Q: At what temperature does a weakly damped Ohmic two-level system stop oscillating?

I model a deuteron trapped beside an oxygen atom in a niobium line as a particle that tunnels between two equivalent sites. The conduction electrons are taken to be in the normal state and to act as an Ohmic bath with a small coupling α. In the model the deuteron's tunnel splitting is 10 times smaller than that of a hydrogen atom in the same trap.

The damping rate grows with temperature, and the bath also makes the tunnelling frequency depend on temperature. How does one get from the Hamiltonian to the temperature at which the oscillation between the sites becomes overdamped? Which tunnelling frequency enters the criterion, and what does it give for my deuteron?

A: The frequency that enters is the one renormalised at the crossover temperature itself. The criterion is

παkT* = ħΔ_T(T*), with Δ_T(T) = Δ_eff (2πkT/ħΔ_eff)^α,

and it has the closed solution

kT* = (ħΔ_eff/2π) (2/α)^(1/(1−α)).

Here k is Boltzmann's constant, and Δ_eff is defined in step 4. The derivation follows.

1. MODEL AND PREMISES

Let σz = +1 and σz = −1 denote the two sites. The Hamiltonian is

H = −(ħΔ/2) σx + (σz/2) Σ ħg_j (b_j + b_j†) + Σ ħω_j b_j† b_j.

The bare tunnelling frequency is Δ, and there is no bias between the sites. The bath enters through its spectral density, for which I use the convention

J(ω) = Σ g_j² δ(ω − ω_j) = 2αω exp(−ω/ω_c).

This fixes the meaning of the dimensionless number α. The premises are:

(a) The particle is held at σz = +1 until t = 0, with the bath in thermal equilibrium for that position.
(b) The cutoff is high: kT and ħΔ are small against ħω_c, and I keep the leading term in kT/ħω_c.
(c) The joint state of particle and bath is factorised inside the memory integral of step 2. This gives the non-interacting-blip approximation.
(d) The damping is weak, α ≪ 1.
(e) The temperature is high on the scale of the splitting, 2πkT ≫ ħΔ_eff.

The quantity sought is P(t) = ⟨σz(t)⟩, with P(0) = 1. I write P(λ) for its Laplace transform, so the argument tells the two apart. I also abbreviate

ν = 2πkT/ħ.

2. EQUATION OF MOTION FOR P(t)

First remove the term linear in the bath coordinates. Define

A = Σ (g_j/ω_j)(b_j† − b_j), B = exp(A), U = exp(σz A/2).

The transformation U shifts each oscillator, U b_j U† = b_j − σz g_j/(2ω_j). The shift of the oscillator energy then cancels the coupling term and leaves a constant that is the same for both sites. The operator σ₊, which raises σz from −1 to +1, becomes σ₊B, and σ₋ becomes σ₋B†. Since σx = σ₊ + σ₋, the transformed Hamiltonian is, up to the constant,

H′ = H_B − (ħΔ/2)(σ₊B + σ₋B†), H_B = Σ ħω_j b_j† b_j.

Two facts carry over. U commutes with σz, so P(t) is unchanged. The bath of premise (a), displaced in the original frame, is the thermal state ρ_B of H_B in the new one.

In the interaction picture with respect to H_B, the perturbation is

V(t) = −(ħΔ/2)[σ₊B(t) + σ₋B†(t)].

Integrate dρ/dt = −(i/ħ)[V(t), ρ] once and insert the result into its own right-hand side. Taking the trace with σz gives

dP/dt = −(1/ħ²) ∫₀ᵗ ds Tr{ σz [V(t), [V(s), ρ(s)]] }.

The first-order term Tr{σz[V(t), ρ(0)]} is zero, because ρ(0) is diagonal in σz while V changes σz.

By cyclic permutation, the trace equals Tr{ [[σz, V(t)], V(s)] ρ(s) }. With σ₊² = σ₋² = 0, the double commutator is

[[σz, V(t)], V(s)] = (ħ²Δ²/2) { σ₊σ₋ [B(t)B†(s) + B(s)B†(t)] − σ₋σ₊ [B†(t)B(s) + B†(s)B(t)] }.

Now use premise (c): replace ρ(s) by ρ_S(s)ρ_B, where ρ_S is the state of the particle. The operators σ₊σ₋ and σ₋σ₊ project on the two sites, so their expectation values differ by P(s). Write

⟨B(t)B†(s)⟩ = exp[−Φ(t−s)].

The average ⟨B†(t)B(s)⟩ has the same value, because changing the sign of every g_j turns one into the other and Φ contains g_j². The two averages with the times exchanged are the complex conjugates. Therefore

dP/dt = −∫₀ᵗ ds K(t−s) P(s), K(t) = Δ² Re exp[−Φ(t)].

At α = 0 one has B = 1 and K = Δ², and the equation returns the free oscillation P = cos Δt.

The Laplace transform of the convolution is a product, so λP(λ) − 1 = −f(λ)P(λ), or

P(λ) = 1/[λ + f(λ)], f(λ) = ∫₀^∞ dt exp(−λt) K(t).

3. THE BATH CORRELATION FUNCTION

Take one oscillator and put η = g/ω. Its part of A at time t is A(t) = η(b† e^{iωt} − b e^{−iωt}), so

[A(t), A(0)] = 2iη² sin ωt.

This commutator is a number, hence

exp[A(t)] exp[−A(0)] = exp[A(t) − A(0)] exp(−iη² sin ωt).

The remaining exponent has the form X = ξb† − ξ*b with |ξ|² = 2η²(1 − cos ωt). For a thermal oscillator and an operator X linear in b and b†, ⟨exp X⟩ = exp(⟨X²⟩/2). Here ⟨X²⟩ = −|ξ|² coth(πω/ν), where πω/ν is half of ħω/kT. Summing over the oscillators gives Φ = Q₂ + iQ₁, with

Q₂(t) = ∫₀^∞ dω [J(ω)/ω²] (1 − cos ωt) coth(πω/ν),
Q₁(t) = ∫₀^∞ dω [J(ω)/ω²] sin ωt.

For the Ohmic J(ω), the second integral is Q₁ = 2α arctan(ω_c t), which tends to πα for ω_c t ≫ 1.

For Q₂, expand coth(πω/ν) = 1 + 2 Σ exp(−nħω/kT), with n from 1 to ∞, and use

∫₀^∞ dω (1 − cos ωt) exp(−aω)/ω = ½ ln(1 + t²/a²).

The first term of the expansion has a = 1/ω_c. The others have a = nħ/kT + 1/ω_c, where premise (b) lets us drop 1/ω_c. Thus

Q₂(t) = α ln(1 + ω_c²t²) + 2α Σ ln[1 + (kTt/nħ)²].

Euler's product sinh(πx)/(πx) = Π(1 + x²/n²), taken at x = kTt/ħ = νt/2π, sums the series to ln[sinh(νt/2)/(νt/2)]. For ω_c t ≫ 1 the two parts combine into

Q₂(t) = 2α ln[(ω_c/ν) 2 sinh(νt/2)].

The kernel is therefore

K(t) = Δ² cos(πα) (ν/ω_c)^(2α) [2 sinh(νt/2)]^(−2α).

This form was obtained for ω_c t ≫ 1, but it may be used from t = 0 on. For 2α < 1 its singularity at t = 0 is integrable, and the interval 0 < t < 1/ω_c contributes at most a quantity of order Δ²/ω_c to f. The whole integral found below is of order Δ²(ν/ω_c)^(2α)/(αν) at λ = 0. The ratio of the two, of order α(ν/ω_c)^(1−2α), vanishes in the limit of premise (b).

4. THE LAPLACE TRANSFORM OF THE KERNEL

Put z = λ/ν and τ = νt. Since 2 sinh(τ/2) = e^{τ/2}(1 − e^{−τ}), the integral needed is

I = ∫₀^∞ dτ e^{−(z+α)τ} (1 − e^{−τ})^(−2α).

The substitution y = e^{−τ} turns it into Euler's beta integral

I = ∫₀¹ dy y^(z+α−1) (1 − y)^(−2α) = Γ(α+z) Γ(1−2α)/Γ(1−α+z).

It converges for Re z > −α, that is, for Re λ > −αν. Hence

f(λ) = Δ² cos(πα) Γ(1−2α) (ν/ω_c)^(2α) (1/ν) Γ(α+z)/Γ(1−α+z).

The cutoff and the bare frequency can be absorbed into one frequency:

Δ_r = Δ (Δ/ω_c)^(α/(1−α)),
Δ_eff = [Γ(1−2α) cos(πα)]^(1/(2−2α)) Δ_r.

Raising the second line to the power 2 − 2α gives Δ_eff^(2−2α) = Γ(1−2α) cos(πα) Δ² ω_c^(−2α). With

Δ_T = Δ_eff (ν/Δ_eff)^α

the prefactor becomes Δ_T²/ν, and

f(λ) = (Δ_T²/ν) Γ(α+z)/Γ(1−α+z).

Up to here α need not be small; 2α < 1 suffices for the integral.

5. WEAK DAMPING

At small α and small z, the numerator is close to the pole of the gamma function at zero argument. Separate that pole with Γ(α+z) = Γ(1+α+z)/(α+z):

f(λ) = Δ_T² R(z)/(λ + αν), R(z) = Γ(1+α+z)/Γ(1−α+z).

The factor R tends to 1 as α → 0. Setting R = 1 gives

P(λ) = 1/[λ + Δ_T²/(λ + γ)], γ = αν = 2παkT/ħ.

The first correction can be read off from ln R = 2αψ(1+z) + O(α³), where ψ is the digamma function. For small z, ψ(1+z) = −γ_E + (π²/6)z + …, with Euler's constant γ_E. So

R = 1 − 2γ_E α + (π²/3)αz + …

Insert this in the pole condition λ(λ + γ) + Δ_T²R = 0. The constant term changes Δ_T² by the relative amount −2γ_E α, which premise (d) makes small. The term in z adds to the coefficient of λ and changes γ by the relative amount (π²/3)(Δ_T/ν)². Premise (e) makes this small, because Δ_T/ν = (Δ_eff/ν)^(1−α). The two premises thus protect different quantities: weak coupling protects the frequency, and high temperature protects the damping.

6. MOTION IN TIME

Clearing the inner fraction gives

P(λ) = (λ + γ)/(λ² + γλ + Δ_T²),

with poles at

λ = −γ/2 ± √(γ²/4 − Δ_T²).

Both have Re λ > −γ = −αν, so they lie where the integral of step 4 converges.

For γ/2 < Δ_T the poles are a complex pair. With Ω = √(Δ_T² − γ²/4), the inverse transform is

P(t) = exp(−γt/2) [cos Ωt + (γ/2)(sin Ωt)/Ω].

The oscillation is damped at the rate γ/2 = παkT/ħ. Differentiation gives

dP/dt = −(Δ_T²/Ω) exp(−γt/2) sin Ωt,

so the first minimum is at t = π/Ω, where P = −exp[−(γ/2)(π/Ω)]. This negative value means that the particle is then more likely to be found on the other site.

For γ/2 > Δ_T both poles are real. With the rates Γ± = γ/2 ± √(γ²/4 − Δ_T²),

P(t) = [Γ₊ exp(−Γ₋t) − Γ₋ exp(−Γ₊t)]/(Γ₊ − Γ₋).

This is positive at all times, because Γ₊ > Γ₋ makes the first term the larger one. Its derivative is negative for t > 0, so P falls monotonically to zero.

When γ ≫ 2Δ_T, the slow rate becomes Γ₋ = Δ_T²/γ, which varies with temperature as T^(2α−1). For 2α < 1, heating then slows the transfer between the sites.

At the boundary γ/2 = Δ_T the two poles merge, and P(t) = exp(−γt/2)(1 + γt/2).

7. THE CROSSOVER TEMPERATURE

The boundary γ/2 = Δ_T reads

παkT* = ħΔ_T(T*).

Both sides depend on temperature, the left as T and the right as T^α. Their ratio grows as T^(1−α), from zero to infinity, so there is one crossing. The motion is oscillatory below it and overdamped above it.

To solve for T*, write the condition as αν*/2 = Δ_eff^(1−α) ν*^α. Dividing by ν*^α and by α/2 gives ν*^(1−α) = (2/α) Δ_eff^(1−α), hence

ν* = Δ_eff (2/α)^(1/(1−α)),

kT* = (ħΔ_eff/2π) (2/α)^(1/(1−α)).

Splitting off one power of 2/α shows what the temperature dependence of Δ_T does:

kT* = (ħΔ_eff/πα) (2/α)^(α/(1−α)).

The first factor is the answer one gets with the fixed frequency Δ_eff. The second tends to 1 as α → 0, since α ln(2/α) → 0, and it exceeds 1 for 0 < α < 1.

Premise (e) holds at the crossover as a consequence of premise (d): there Δ_T/ν* = α/2, so the relative correction to the damping found in step 5 is (π²/3)(α/2)².

8. THE CROSSOVER WITHOUT SETTING R = 1

The kernel of step 4 allows a test of the weak-damping step. With f(λ) in its gamma-function form, the pole condition λ + f(λ) = 0 becomes

(Δ_T/ν)² = h(z), h(z) = −z Γ(1−α+z)/Γ(α+z).

On the interval −α < z < 0 the function h is positive, and it vanishes at both ends. Real poles exist there as long as the left side does not exceed the maximum h_m. The left side equals (Δ_eff/ν)^(2−2α) and falls with temperature, so the crossover is at

kT_full = (ħΔ_eff/2π) h_m^(−1/(2−2α)).

For R = 1 one has h = −z(α+z), whose maximum α²/4 at z = −α/2 gives back the formula of step 7. With the constant correction to R included, h_m = (α²/4)(1 + 2γ_E α) to first order, and

T_full/T* = 1 − γ_E α + …

9. YOUR DEUTERON

No parameter below is a measured property of niobium, so the results belong to the model. I assume a hydrogen splitting of 0.2 meV and a coupling α = 0.05, the same for both isotopes. The splittings are the renormalised ones, ħΔ_eff, so ω_c needs no separate value. Your factor of 10 then gives the deuteron

ħΔ_eff = 0.0200 meV.

The crossover formula gives

kT* = 0.155 meV, T* = 1.79 K.

For comparison:

– The fixed frequency Δ_eff in place of Δ_T would give 1.48 K. The temperature dependence of Δ_T raises the crossover by the factor 1.21.
– The maximum of h(z), found numerically, gives T_full = 1.74 K. The ratio T_full/T* is 0.968, and the first-order estimate 1 − γ_E α is 0.971.
– The hydrogen atom, at the same α, has T* = 17.9 K. At fixed α the crossover temperature is proportional to Δ_eff, so the factor of 10 in the splitting passes unchanged into T*.

At what temperature does the damping overtake the tunnelling frequency, and how much does the choice of frequency matter? The plot shows ħγ/2 = παkT and ħΔ_T against temperature for the deuteron, with α = 0.05 and ħΔ_eff = 0.0200 meV held fixed. The damping line passes the constant level ħΔ_eff at 1.48 K, but it meets the slowly rising ħΔ_T only at T* = 1.79 K, where the oscillation ends.

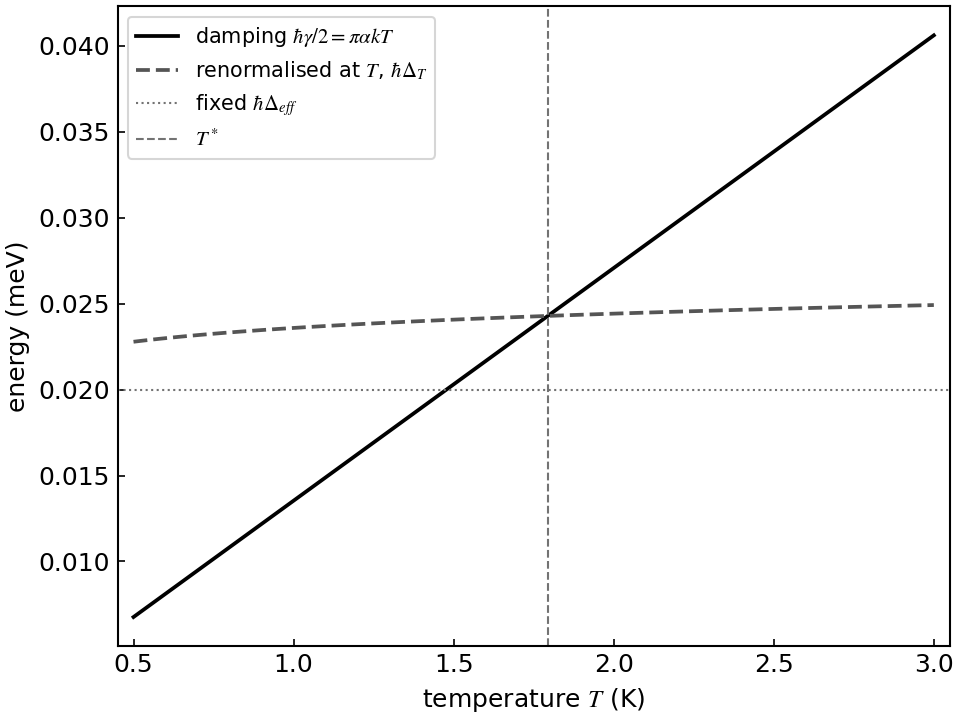

The motion on the two sides of the crossover, from the formulas of step 6:

At 1 K, below T*:
ħγ/2 = 0.0135 meV, ħΔ_T = 0.0236 meV.
P(t) reaches its first minimum after 107 ps, with the value −0.111.

At T*:
P(t) = exp(−t/t*)(1 + t/t*), with t* = ħ/(παkT*) = 27.1 ps.

At 4 K, above T*:
ħγ/2 = 0.0541 meV, ħΔ_T = 0.0253 meV.
P(t) stays positive and has the two decay times 1/Γ₋ = 105 ps and 1/Γ₊ = 6.45 ps.

So in this model your deuteron tunnels back and forth with damped oscillations below 1.79 K and relaxes without oscillation above it.